HALF-ORDER UPTAKE FROM A DIMERIC PRECURSOR

Model system: dimethylaluminium hydride vapour over a hydroxylated oxide, treated as a monomer–dimer mixture.

Claim. Let the monomer M react with the surface and the dimer D = M₂ be inert towards it. With M₂ ⇌ 2M at equilibrium and K = p_M²/p_D,

  p_M = [√(K² + 4KP) − K]/2.

The initial uptake rate is proportional to p_M. Its order in P goes from 1 for P ≪ K to 1/2 for P ≫ K.

1. PREMISES AND CONVENTIONS

(a) Gas. M = AlH(CH₃)₂ and D = M₂ form an ideal-gas mixture. An inert carrier may be present. Larger oligomers are left out of the model.

(b) Pressure. P = p_M + p_D is the total precursor pressure. The carrier's partial pressure is not part of P.

(c) Equilibrium. M₂ ⇌ 2M is at equilibrium at temperature T, also in the gas next to the surface. Uptake does not alter the partial pressures there.

(d) Surface. There are N_s equivalent, independent OH sites per area, all free at time t = 0. The fraction consumed is θ. The ligand exchange is taken as

  S–OH + AlH(CH₃)₂ → S–O–Al(CH₃)₂ + H₂,

irreversible, with one site consumed and one Al atom deposited per monomer.

(e) Reactivity. A monomer striking the fully free surface reacts with probability β. At coverage θ the probability is β(1 − θ). β may depend on T but not on P.

(f) Dimer. D neither reacts with nor blocks a site.

(g) Run. Gas and surface share the temperature T. T and P are constant during a run.

The uptake rate r is the number of Al atoms deposited per area and time. The initial rate r₀ is its value at θ = 0.

2. THE EQUILIBRIUM CONSTANT

Let dξ dimers dissociate at fixed T and fixed pressure of the whole gas. The Gibbs energy changes by

  dG = (2μ_M − μ_D) dξ.

At equilibrium dG = 0 for either sign of dξ, hence 2μ_M = μ_D.

For an ideal mixture μ_i = μ_i°(T) + k_BT ln(p_i/p°), with p° the standard pressure. Insert this:

  2μ_M° − μ_D° + k_BT ln[p_M²/(p_D p°)] = 0.

Therefore

  K ≡ p_M²/p_D = p° exp[−(2μ_M° − μ_D°)/(k_BT)].  (1)

K has the dimension of a pressure and depends on T alone. Adding inert carrier at fixed T and P leaves (1) and P = p_M + p_D unchanged, so it leaves p_M unchanged.

3. MONOMER PRESSURE

Equation (1) gives p_D = p_M²/K. Insert it in P = p_M + p_D and multiply by K:

  p_M² + K p_M − K P = 0.  (2)

The product of the two roots is −KP < 0, so exactly one root is positive. It is

  p_M = [√(K² + 4KP) − K]/2.  (3)

Since p_D = p_M²/K > 0, this root also satisfies p_M < P.

Scaled form. Put y = P/K, u = p_M/K and s = √(1 + 4y). Then

  u² + u = y,  u = (s − 1)/2.  (4)

From s² − 1 = 4y follows y = (s − 1)(s + 1)/4. The monomer fraction is thus

  p_M/P = u/y = 2/(1 + s).  (5)

It falls from 1 towards 0 as P rises from 0 without limit.

4. FROM MONOMER PRESSURE TO UPTAKE

Impact rate. The monomer number density is p_M/(k_BT). Let v be the velocity component towards the surface and m the monomer mass. The Maxwell distribution gives the flux

  J = [p_M/(k_BT)] ∫₀^∞ v √(m/(2πk_BT)) exp[−mv²/(2k_BT)] dv.

The integral equals √(m/(2πk_BT)) · k_BT/m = √(k_BT/(2πm)). Hence

  J = p_M/√(2πmk_BT).  (6)

Rate. By premises (e) and (f), r = βJ(1 − θ). Define

  κ = β/[N_s √(2πmk_BT)].  (7)

Then r = N_s κ p_M (1 − θ), and at θ = 0

  r₀ = N_s κ p_M = (N_s κ/2) [√(K² + 4KP) − K].  (8)

At fixed T the factor N_s κ is constant. The pressure dependence of r₀ is that of p_M.

5. THE TWO LIMITS, WITH BOUNDS

Low pressure. From (4), u = y − u² < y. The relative shortfall of u against y is

  1 − u/y = u²/y < y.

So p_M/P → 1 as P/K → 0, with a relative deviation below P/K. The leading form is

  r₀ ≈ N_s κ P  (P ≪ K): first order.  (9)

High pressure. From (4), u² = y − u < y, so u < √y. Also u = √(y + 1/4) − 1/2 > √y − 1/2. Together,

  0 < 1 − u/√y < 1/(2√y).

So p_M/√(KP) → 1 as P/K → ∞, with a relative deviation below (1/2)√(K/P). The leading form is

  r₀ ≈ N_s κ √(KP)  (P ≫ K): order one half.  (10)

The square root has a direct origin. At high pressure (5) gives p_M/P → 0, hence p_D/P → 1. Equation (1) then gives p_M = √(K p_D) ≈ √(KP).

The two leading forms (9) and (10) are equal where P = √(KP), that is at P = K.

The scaled monomer pressure u = p_M/K, to which r₀ is proportional at fixed T, is plotted against P/K on logarithmic axes, together with the two leading forms. The full result follows the first-order line at low pressure and the half-order line at high pressure. It lies below both throughout and is furthest from the lower of the two at their crossing, P = K.

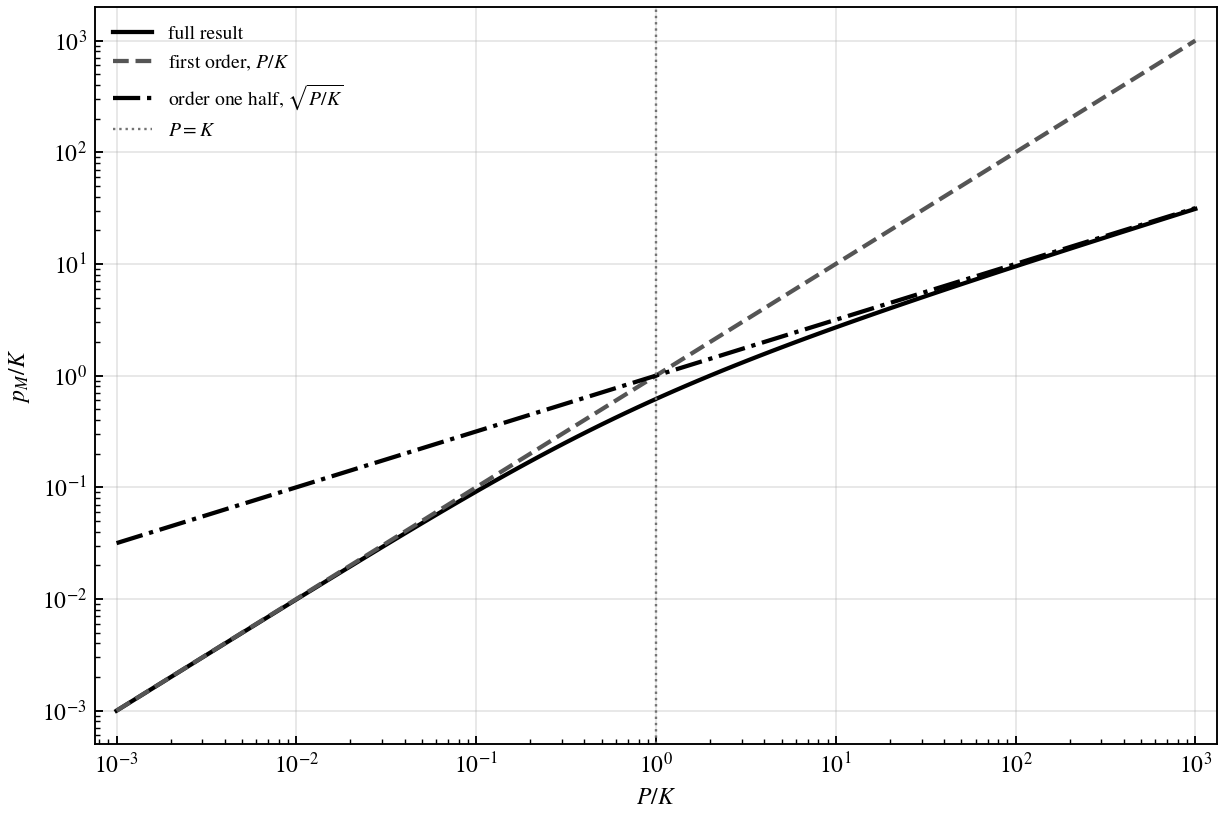

6. LOCAL REACTION ORDER

Define the order at a given pressure by

  n(P) = d ln r₀/d ln P at fixed T.

By (8), n = (P/p_M) dp_M/dP. Differentiate (2) with respect to P:

  (2p_M + K) dp_M/dP = K.

Because 2p_M + K = K(2u + 1) = Ks, this gives dp_M/dP = 1/s. With P/p_M = (1 + s)/2 from (5),

  n = (1 + s)/(2s) = (1/2)[1 + 1/√(1 + 4P/K)].  (11)

As P rises from 0 without limit, s rises from 1 without limit. So n falls steadily from 1 towards 1/2.

Pressure for a chosen order. Equation (11) gives s = 1/(2n − 1). With y = (s² − 1)/4,

  P/K = n(1 − n)/(2n − 1)²,  1/2 < n < 1.  (12)

Three values follow:

  n = 0.9 at P/K = 0.141
  n = 0.75 at P/K = 0.750
  n = 0.6 at P/K = 6

At the second of these pressures s = 2, so p_M = K/2 and p_D = K/4.

Order from two pressures. Integrating n over ln P from P_a to P_b gives

  ln(r_b/r_a)/ln(P_b/P_a) = mean of n over ln P between P_a and P_b.  (13)

Here r_a and r_b are initial rates. Since n decreases with P, this two-point order lies between n(P_b) and n(P_a) for P_b > P_a.

7. COVERAGE AND EXPOSURE

Each deposited Al atom consumes one site, so N_s dθ/dt = r. Hence

  dθ/dt = κ p_M (1 − θ),  θ(0) = 0.

With p_M constant, separation of variables gives

  θ = 1 − exp(−κ p_M t).  (14)

The initial slope is κp_M, in agreement with (8). The time to reach a chosen coverage θ is

  t_θ = −ln(1 − θ)/(κ p_M).  (15)

At fixed θ, 1/t_θ is proportional to p_M. It therefore has the same local order n in P as the initial rate.

The exposure P t_θ needed for that coverage is, by (5) and (15),

  P t_θ = −[ln(1 − θ)/κ] (1 + s)/2.  (16)

It increases with P. A higher pressure shortens the time but raises the exposure required.

8. K FROM A RATIO OF RATES

Take initial rates r_a and r_b at P_a < P_b and the same T. Put ρ = r_b/r_a. By (8) the monomer pressures are p_a and ρp_a. Equation (2) at the two pressures reads

  p_a² = K(P_a − p_a),
  ρ²p_a² + Kρp_a = KP_b.

Insert the first line in the second and divide by K:

  ρ²(P_a − p_a) + ρp_a = P_b.

Solve for p_a:

  p_a = (ρ²P_a − P_b)/[ρ(ρ − 1)].

Then P_a − p_a = (P_b − ρP_a)/[ρ(ρ − 1)], and K = p_a²/(P_a − p_a) becomes

  K = (ρ²P_a − P_b)²/[ρ(ρ − 1)(P_b − ρP_a)].  (17)

The factor N_s κ has cancelled. Positive p_a and p_D require √(P_b/P_a) < ρ < P_b/P_a. This is the statement that the two-point order (13) lies between 1/2 and 1.

9. TEMPERATURE DEPENDENCE AT FIXED P

Let ΔH° be the standard enthalpy of D → 2M per mole of D. Equation (1) and the Gibbs–Helmholtz relation give

  d ln K/d(1/T) = −ΔH°/R.

Write p_M = K u(P/K). Since d ln u/d ln y = n and, at fixed P, d ln y/d ln K = −1,

  ∂ln p_M/∂ln K at fixed P = 1 − n.

Take N_s independent of T. Define E_κ = −R d ln κ/d(1/T) and the apparent activation energy E_app = −R ∂ln r₀/∂(1/T) at fixed P. Then

  E_app = E_κ + (1 − n)ΔH°.  (18)

For P ≪ K, E_app → E_κ. For P ≫ K, E_app → E_κ + ΔH°/2: half a dissociation enthalpy enters because one monomer comes from half a dimer.

10. OTHER PRESSURE CONVENTION

Suppose the amount of precursor is counted in AlH(CH₃)₂ units. The corresponding pressure is Q = p_M + 2p_D, the pressure the precursor would have if fully dissociated at the same volume and temperature. Then 2p_M² + Kp_M − KQ = 0, with positive root

  p_M = (K/4)[√(1 + 8Q/K) − 1].  (19)

For Q ≪ K this tends to Q, for Q ≫ K to √(KQ/2). The limiting orders are again 1 and 1/2, but the formula differs from (3). P and Q must not be interchanged.

11. NUMERICAL ILLUSTRATION

Conditions: T = 400 K and monomer mass m = 58.06 amu. Assumed model parameters: K = 20 Pa, β = 10⁻⁴ and N_s = 4 nm⁻². The results belong to this model.

Equation (7) gives κ = 0.432 Pa⁻¹ s⁻¹. Equations (3), (11), (8) and (15) then give the table, where t is the time to θ = 1/2.

P (Pa) | p_M (Pa) | n | r₀ (nm⁻² s⁻¹) | t (s)
0.2 | 0.198 | 0.990 | 0.342 | 8.10
2 | 1.83 | 0.923 | 3.17 | 0.875
20 | 12.4 | 0.724 | 21.4 | 0.130
200 | 54.0 | 0.578 | 93.4 | 0.0297
2000 | 190 | 0.525 | 329 | 0.00843

Two-point orders from (13):

  first to second row: 0.966
  fourth to fifth row: 0.547

Extrapolating the first row to the last pressure with order 1 would overstate r₀ by a factor of 10.4. By (16) the exposure needed for θ = 1/2 rises by the same factor between these pressures.

Inserting the third and fourth rates in (17) returns K = 20 Pa, the value assumed at the start.